# Faradaic time to open an anodically biased wire

I want the time after which leakage between two wires has dissolved a gap into the positive one. The plan is to convert charge to atoms, atoms to volume, and volume to lost cross-section, and then to ask when a cross-section reaches zero.

## Premises and conventions

**Geometry.** The line runs along $x$ and has a rectangular section of width $w$ and height $h$. The segment $0\le x\le l$ is exposed to an electrolyte; the rest of the line is covered and does not dissolve. I write $A(x,t)$ for the metal area of the section at $x$, with $A(x,0)=wh$.

**Current.** $I>0$ is the leakage current that passes from the exposed segment into the electrolyte. It is not the current carried along the wire. Its amount per unit length is $i(x,t)\ge 0$, so that

$$\int_0^l i(x,t)\,dx = I .$$

**Reaction.** A dissolving atom leaves as an ion of charge $+zq_e$, where $q_e>0$ is the elementary charge. The ions do not return to the segment, and no solid product stays behind as metal.

**Current efficiency.** A fraction $\varepsilon$ of the leakage current, with $0<\varepsilon\le1$, dissolves metal. The remaining fraction $1-\varepsilon$ passes without removing metal. I take $\varepsilon$ to be the same at all $x$ and $t$.

**Metal.** The density $\rho$ is uniform. One atom has mass $m$, and the molar mass is $M=N_Am$.

**Opening.** I call the segment open when its metal path is interrupted. I assume that the metal path stays continuous as long as every section still contains metal. Opening then occurs when $A(x,t)$ first reaches zero at some $x$ in the segment.

For the main result I add two premises: $I$ is constant in time, and it leaves the segment uniformly, $i=I/l$. I relax each of them further down.

## From charge to lost cross-section

I take a slice of length $dx$ and a time $dt$. The leakage charge from the slice is $i\,dx\,dt$, of which $\varepsilon i\,dx\,dt$ dissolves metal. Each atom that leaves as an ion gives up $z$ electrons to the wire, and the external circuit carries them away. One atom therefore accounts for the charge $zq_e$, and the number of atoms lost is

$$dN=\frac{\varepsilon\, i\,dx\,dt}{zq_e}.$$

Their mass is $m\,dN$. With the Faraday constant $F=N_Aq_e$ I have $m/q_e=M/F$, so the mass lost is

$$m\,dN=\frac{\varepsilon M}{zF}\,i\,dx\,dt .$$

Dividing by $\rho$ gives the volume lost. The same volume is $-dA\,dx$, because the slice keeps its length while its section shrinks. Equating the two and cancelling $dx$, I get

$$\frac{\partial A}{\partial t}=-K\,i(x,t),\qquad K=\frac{\varepsilon M}{zF\rho},$$

which holds while $A>0$. The constant $K$ is the volume of metal dissolved per unit of leakage charge.

## The opening time

With $i=I/l$ the right-hand side is constant. Integrating from $A=wh$ at $t=0$,

$$A(t)=wh-\frac{\varepsilon M I}{zF\rho\, l}\,t .$$

The area is the same at every $x$, so all sections vanish together. Setting $A=0$ and solving for the time gives

$$\boxed{\,t_o=\frac{zF\rho\,w\,h\,l}{\varepsilon M I}\,}$$

In terms of this time the remaining area is $A(t)=wh\,(1-t/t_o)$.

The length $l$ stands in the numerator because $I$ is the total current of the segment. If I hold the leakage per unit length $i=I/l$ fixed instead, the length cancels:

$$t_o=\frac{zF\rho\,w\,h}{\varepsilon M i}.$$

A longer exposed segment then draws proportionally more current and opens after the same time.

## Does it matter which faces dissolve?

The balance contains the area of the section but not its shape, so the answer should not depend on which faces recede. I check this on a case where the recession speed changes with time.

Let the top and both side walls recede by a common depth $s(t)$, each face staying plane, while the bottom is protected. The remaining section is

$$A=(w-2s)(h-s),\qquad -\frac{dA}{ds}=w+2h-4s .$$

The second expression is also the exposed perimeter: one top of width $w-2s$ and two sides of height $h-s$. Since $dA/dt=-KI/l$, the depth obeys

$$\frac{ds}{dt}=\frac{KI}{l\,(w+2h-4s)} .$$

The recession speeds up as the perimeter shrinks, because a constant current is crowded onto a smaller surface. For $w<2h$ the side walls meet first, at $s=w/2$. The time to get there is

$$\frac{l}{KI}\int_0^{w/2}(w+2h-4s)\,ds
=\frac{l}{KI}\left(\frac{w^2}{2}+wh-\frac{w^2}{2}\right)=\frac{whl}{KI}=t_o .$$

The two terms in $w^2$ cancel, and the boxed time returns.

## Ions of more than one charge

Suppose a fraction $f_k$ of the dissolving atoms leaves with charge $z_kq_e$, where $\sum_k f_k=1$. The mean charge per atom is then $q_e\sum_k f_kz_k$, and the derivation goes through with

$$z=\sum_k f_kz_k .$$

If I know the shares $g_k$ of the dissolution *charge* instead, I count atoms per charge. A charge $Q$ removes $\sum_k g_kQ/(z_kq_e)$ atoms, so

$$\frac1z=\sum_k\frac{g_k}{z_k}.$$

The two rules agree, because $g_k=f_kz_k/z$ gives $\sum_k g_k/z_k=\sum_k f_k/z=1/z$. The kind of fraction decides which mean I must take.

## Leakage that changes with time

I now let $I$ depend on time but keep it uniform along the segment. Integrating the balance gives

$$A(t)=wh-\frac{K}{l}\int_0^t I(t')\,dt' .$$

The segment opens when the accumulated leakage charge reaches

$$Q_o=\frac{whl}{K}=\frac{zF\rho\,w\,h\,l}{\varepsilon M}.$$

For constant current this is $Q_o=It_o$. As a second case I take a decaying leakage $I(t)=I_0e^{-t/\tau}$. The charge passed up to time $t$ is $I_0\tau(1-e^{-t/\tau})$. Setting it equal to $Q_o$ and solving,

$$t=-\tau\ln\!\left(1-\frac{Q_o}{I_0\tau}\right),\qquad Q_o<I_0\tau .$$

The total charge available over unlimited time is $I_0\tau$. If $Q_o\ge I_0\tau$, the accumulated charge does not reach $Q_o$ at any finite time, and the segment does not open.

## Leakage that is not uniform along the segment

I return to a constant total current $I$ and drop uniformity. Up to the moment of opening, the dissolved volume is $KIt$, whatever the distribution of $i$. It cannot exceed the volume $whl$ that was there at the start. Hence

$$t\le\frac{whl}{KI}=t_o .$$

The boxed formula is therefore an upper bound on the opening time for a given total current. Equality requires that no metal remains in the segment when it opens.

To see how much earlier a local attack opens the line, I let the leakage fall off from one end over a length $\lambda$:

$$i(x)=\frac{I\,e^{-x/\lambda}}{\lambda\,(1-e^{-l/\lambda})} .$$

The prefactor makes the integral over the segment equal to $I$. The section at $x=0$ loses area fastest and vanishes when $K\,i(0)\,t=wh$, so

$$t_\lambda=\frac{wh}{K\,i(0)}=t_o\,\frac{\lambda}{l}\left(1-e^{-l/\lambda}\right).$$

At that moment the area elsewhere is $A(x)=wh\,(1-e^{-x/\lambda})$. Integrating over the segment and dividing by $whl$, I find the fraction of metal left at opening:

$$1-\frac{\lambda}{l}\left(1-e^{-l/\lambda}\right)=1-\frac{t_\lambda}{t_o}.$$

The time saved, as a fraction of $t_o$, equals the fraction of metal that did not have to dissolve. For $\lambda\to\infty$ the profile becomes uniform and $t_\lambda\to t_o$.

The opening time $t_\lambda$, in units of $t_o$, is plotted against $\lambda/l$ for a fixed total current and fixed segment dimensions. It rises almost in proportion to $\lambda$ while the attack is local, reaches 0.63 at $\lambda=l$, and then approaches the uniform limit slowly. The gap below that limit is the fraction of metal left at opening.

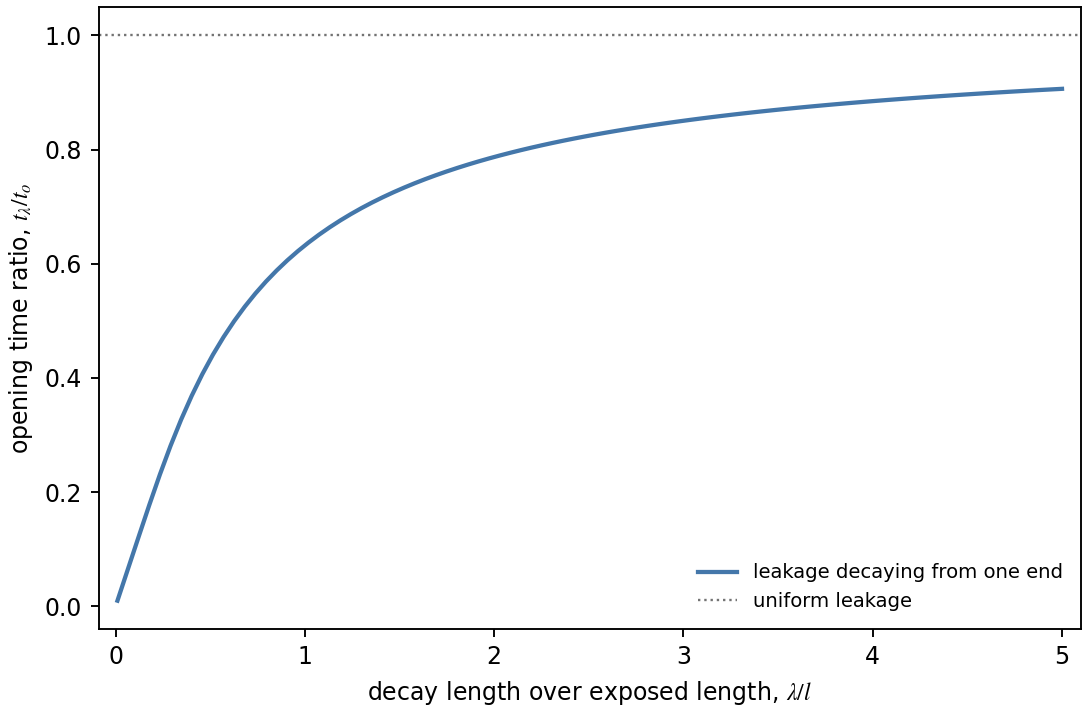

## Numerical illustration: a copper line

I take a model copper line with constant, uniform leakage. The given data are:

- width $w$ = 50 nm and height $h$ = 100 nm;
- exposed length $l$ = 1000 nm;
- leakage current $I$ = 10⁻¹² A;
- atomic mass $m$ = 63.546 amu, hence $M$ = 63.546 g/mol.

Three parameters of the model are assumed: a density $\rho$ = 9 g/cm³, an ion charge number $z$ = 2, and a current efficiency $\varepsilon$ = 0.8.

The exposed volume is $whl$ = 5.00 × 10⁶ nm³. At the assumed density it holds $\rho whl/m$ = 4.26 × 10⁸ atoms. The leakage charge needed to dissolve them is

$Q_o=zF\rho whl/(\varepsilon M)$ = 1.71 × 10⁻¹⁰ C.

Dividing by the leakage current gives the opening time of the model line:

$t_o=Q_o/I$ = **171 s**, or 2.85 minutes.

Counting atoms gives the same time. The current removes $\varepsilon I/(zq_e)$ = 2.50 × 10⁶ atoms per second, and dividing the number of atoms by this rate returns 171 s. If all of the leakage current dissolved metal, $\varepsilon=1$, the time would shorten to 137 s.